# Rayleigh composition drift of InGaP along a chloride reactor

## Model and notation

GaCl and InCl flow along the reactor axis $z$ and deposit $\mathrm{Ga}_x\mathrm{In}_{1-x}\mathrm{P}$. Premises:

1. Steady plug flow: the gas is uniform over each cross-section, with no axial diffusion. The ratio of the chloride partial pressures then equals the ratio of their molar flows, $n_{\mathrm{Ga}}(z)/n_{\mathrm{In}}(z)$.
2. The two chlorides carry all the metal. Each molecule lost from the gas puts one metal atom into the solid. Phosphorus is in excess.
3. Deposited solid stays as it is: no etching, no later exchange with the gas, no mixing along $z$.
4. The Ga/In ratio $r$ of the solid growing at $z$ follows the gas at $z$, with a constant $B>1$:

$$r=\frac{x}{1-x}=B\,\frac{n_{\mathrm{Ga}}}{n_{\mathrm{In}}}. \tag{1}$$

Index 0 denotes the inlet. Define

$$u=\frac{n_{\mathrm{Ga}}}{n_{\mathrm{Ga},0}},\quad v=\frac{n_{\mathrm{In}}}{n_{\mathrm{In},0}},\quad R_0=\frac{n_{\mathrm{Ga},0}}{n_{\mathrm{In},0}},\quad r_0=BR_0,\quad k=1-\frac1B .$$

Then (1) reads $r=r_0u/v$. Wanted: $v(u)$ and $r(u)$.

The numbers refer to a model reactor with an assumed $B$ = 30 and an assumed inlet composition $x_0$ = 0.5. The feed ratio is therefore $R_0$ = 0.0333.

## A wrong attempt

**The following derivation is wrong.** Its results carry the index W.

The solid contains what the gas has lost, so take its ratio to be

$$r=\frac{n_{\mathrm{Ga},0}-n_{\mathrm{Ga}}}{n_{\mathrm{In},0}-n_{\mathrm{In}}}=R_0\,\frac{1-u}{1-v}. \tag{W1}$$

Insert this in (1):

$$\frac{1-u}{1-v}=B\,\frac uv. \tag{W2}$$

Clear the fractions, $v(1-u)=Bu(1-v)$, and solve:

$$v_W=\frac{Bu}{1+(B-1)u}. \tag{W3}$$

With $r=r_0u/v$,

$$r_W=R_0\,[1+(B-1)u]=r_0\,[1-k(1-u)]. \tag{W4}$$

Wrong answer: the solid ratio falls linearly with the GaCl consumed, from $r_0$ at the inlet to the feed ratio $R_0$ at exhaustion.

The inlet value is right, and the drift vanishes as $B\to1$. Neither check exposes the error.

## The symptom

**Indium goes missing.** By (W3), $v_W\to0$ as $u\to0$. All the metal then lies in the solid, whose overall ratio must be $R_0$. But (W4) gives $r_W>R_0$ for every $u>0$. A deposit that is richer in gallium than the feed at every point cannot add up to the feed.

Count the atoms. A slice that takes up gallium at the rate $n_{\mathrm{Ga},0}|du|$ takes up indium at the rate $n_{\mathrm{Ga},0}|du|/r_W$. The fraction of the indium feed found in the solid upstream is

$$\int_u^1\frac{R_0\,ds}{r_W(s)}=\frac{1}{B-1}\ln\frac{B}{1+(B-1)u}. \tag{2}$$

- At $u$ = 0.5, the solid holds 2.28 % of the indium feed, while by (W3) the gas has lost 3.23 %.
- At $u\to0$, the solid holds $\ln B/(B-1)$, or 11.7 %, while the gas has lost all of it.

**The flows contradict the composition.** From (W3), $dv_W/du=B/[1+(B-1)u]^2$. The two metals therefore leave the gas in the ratio

$$\frac{dn_{\mathrm{Ga}}}{dn_{\mathrm{In}}}=R_0\,\frac{du}{dv_W}=\frac{r_W^2}{r_0}.$$

Downstream of the inlet $r_W<r_0$, so this is smaller than $r_W$. The metals leave the gas in one ratio and enter the solid in another, against premise 2.

## The faulty line

The fault is (W1). The algebra after it is correct.

Let $D_{\mathrm{Ga}}=n_{\mathrm{Ga},0}-n_{\mathrm{Ga}}$ and $D_{\mathrm{In}}=n_{\mathrm{In},0}-n_{\mathrm{In}}$ be the deposition rates summed from the inlet to $z$. Each slice adds $dD_{\mathrm{Ga}}=r\,dD_{\mathrm{In}}$. The quotient in (W1) is thus

$$\bar r=\frac{D_{\mathrm{Ga}}}{D_{\mathrm{In}}}=\frac{1}{D_{\mathrm{In}}}\int_0^{D_{\mathrm{In}}}r\,dD'_{\mathrm{In}}. \tag{3}$$

This is the **average** ratio of the whole upstream deposit, weighted by indium uptake. Equation (1) concerns the **local** ratio.

Differentiate $D_{\mathrm{Ga}}=\bar r\,D_{\mathrm{In}}$:

$$r=\bar r+D_{\mathrm{In}}\,\frac{d\bar r}{dD_{\mathrm{In}}}. \tag{4}$$

Line (W1) drops the last term, which is produced by the very drift being sought. Equation (W2) describes a different system: one homogeneous solid, all of it readjusted to the gas at $z$. Premise 3 excludes that.

## The mended derivation

Take the balance over one slice, from $z$ to $z+dz$. Its solid receives $-dn_{\mathrm{Ga}}$ and $-dn_{\mathrm{In}}$, so (W1) is replaced by

$$r=\frac{dn_{\mathrm{Ga}}}{dn_{\mathrm{In}}}. \tag{5}$$

Combine with (1) and separate the variables:

$$\frac{dn_{\mathrm{In}}}{n_{\mathrm{In}}}=\frac1B\,\frac{dn_{\mathrm{Ga}}}{n_{\mathrm{Ga}}}.$$

With $B$ constant, integration from the inlet gives $\ln v=(\ln u)/B$, the Rayleigh law:

$$\boxed{\frac{n_{\mathrm{In}}}{n_{\mathrm{In},0}}=\left(\frac{n_{\mathrm{Ga}}}{n_{\mathrm{Ga},0}}\right)^{1/B}} \tag{6}$$

Put this back in (1):

$$\boxed{r=B\,\frac{n_{\mathrm{Ga},0}}{n_{\mathrm{In},0}}\left(\frac{n_{\mathrm{Ga}}}{n_{\mathrm{Ga},0}}\right)^{1-1/B}} \tag{7}$$

In short, $r=r_0u^k$ and $x=r/(1+r)$. Both results hold under premises 1–4 for $0<u\le1$, whatever the growth-rate profile.

Repeat the indium count:

$$\int_u^1\frac{R_0\,ds}{r_0s^k}=1-u^{1/B}=1-v.$$

The solid now holds what the gas has lost.

The true average follows from (3) and (6):

$$\bar r=R_0\,\frac{1-u}{1-u^{1/B}},\qquad \bar x=\frac{\bar r}{1+\bar r}. \tag{8}$$

As $u\to0$, $\bar r\to R_0$ while $r\to0$. The local ratio passes below the feed ratio at $u=B^{-1/k}$, here 0.0296. An indium-rich tail compensates the gallium-rich front.

The local gallium fraction $x$ falls through the feed value $R_0/(1+R_0)$ = 0.0323, whereas the wrong $x_W$ only approaches it from above and so has no such tail. The figure shows both, with the upstream average $\bar x$, against $u$ on a logarithmic axis (inlet at the right) for $B$ = 30 and $x_0$ = 0.5. The average lies above both and falls much more slowly, because it retains the gallium-rich front.

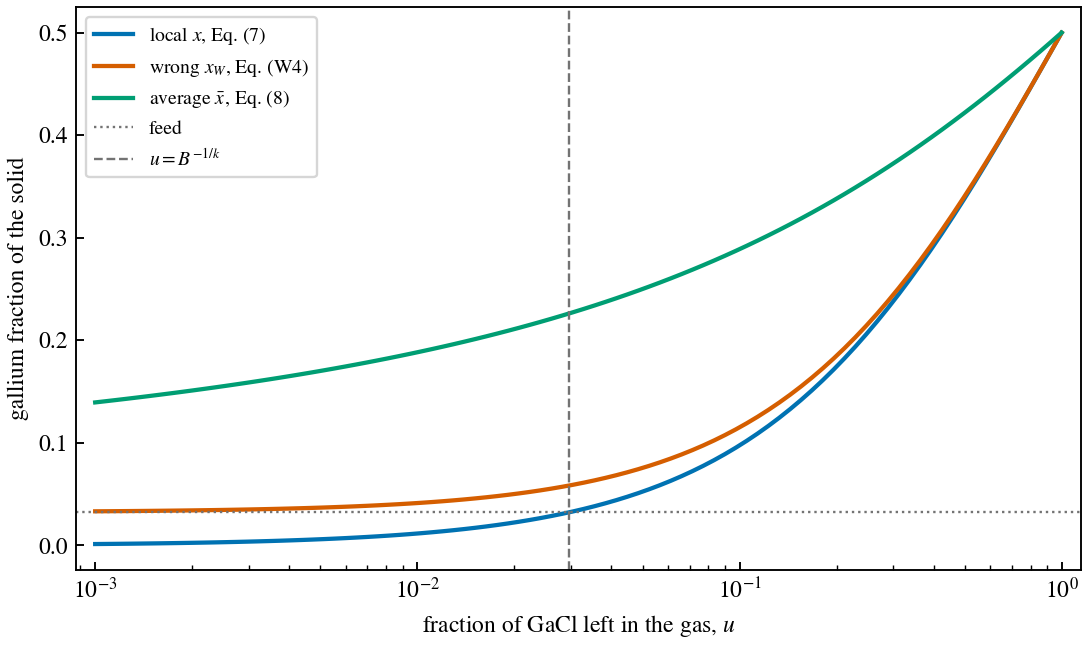

## Size of the error

### At equal GaCl depletion

Put $w=1-u$ and expand about the inlet:

$$\frac{r}{r_0}=1-kw-\frac{k}{2B}w^2+\dots,\qquad \frac{\bar r}{r_0}=1-\frac k2w+\dots$$

$$1-v=\frac wB+\frac{k}{2B}w^2+\dots,\qquad 1-v_W=\frac wB+\frac kBw^2+\dots$$

Consequences:

- (W4) is the tangent to (7) at the inlet. Since $u^k$ is concave for $0<k<1$, $r_W>r$ for $0<u<1$.
- Read as an average, (W4) fails too: its initial slope is twice that of $\bar r$.
- The slip doubles the second-order term of the indium consumption.

| $u$ | local $x$ | wrong $x_W$ | average $\bar x$ | InCl used, $1-v$ (%) | wrong, $1-v_W$ (%) |
|---|---|---|---|---|---|
| 0.9 | 0.4746 | 0.4746 | 0.4874 | 0.351 | 0.369 |
| 0.5 | 0.3385 | 0.3407 | 0.4219 | 2.28 | 3.23 |
| 0.1 | 0.0975 | 0.1150 | 0.2888 | 7.39 | 23.1 |
| 0.01 | 0.0115 | 0.0412 | 0.1882 | 14.2 | 76.7 |

Both solutions obey (1), so $r_W/r=v/v_W$. The relative error in $r$ is thus $(v-v_W)/v_W$, while that in the indium consumption is $(v-v_W)/(1-v)$. At $u$ = 0.5 the ratio is too high by 0.97 %, although the indium consumption is too high by 41 %. At $u$ = 0.01 the ratio is too high by a factor of 3.69.

### At equal position

Equation (1) fixes the ratio of the two deposition rates and leaves their sum open. The fraction of the total metal feed deposited upstream of $z$ is

$$f=\frac{R_0(1-u)+(1-v)}{1+R_0}. \tag{9}$$

Assume uniform total deposition along a zone of length $L$, so that $f=f_L\,z/L$, with an assumed $f_L$ = 10 %. Solve (9) for $u$, once with (6) and once with (W3). The compositions then follow from (7) and (W4).

| $z/L$ | $u$ | wrong $u_W$ | local $x$ | wrong $x_W$ | $x_W-x$ |
|---|---|---|---|---|---|
| 1/4 | 0.651 | 0.683 | 0.398 | 0.409 | 0.012 |
| 1/2 | 0.386 | 0.483 | 0.285 | 0.333 | 0.048 |
| 1 | 0.102 | 0.279 | 0.099 | 0.233 | 0.134 |

The wrong flow law spends too much indium. It therefore reaches a given $f$ with too much GaCl left, which adds to the error found at equal $u$.

Over the zone, the local gallium fraction falls from 0.5 to 0.0988. The wrong attempt ends at 0.233, more than twice the correct value, and underestimates the drift $x_0-x$ by 33 %. It also misses the average of the whole deposit, which by (8) is $\bar x$ = 0.290.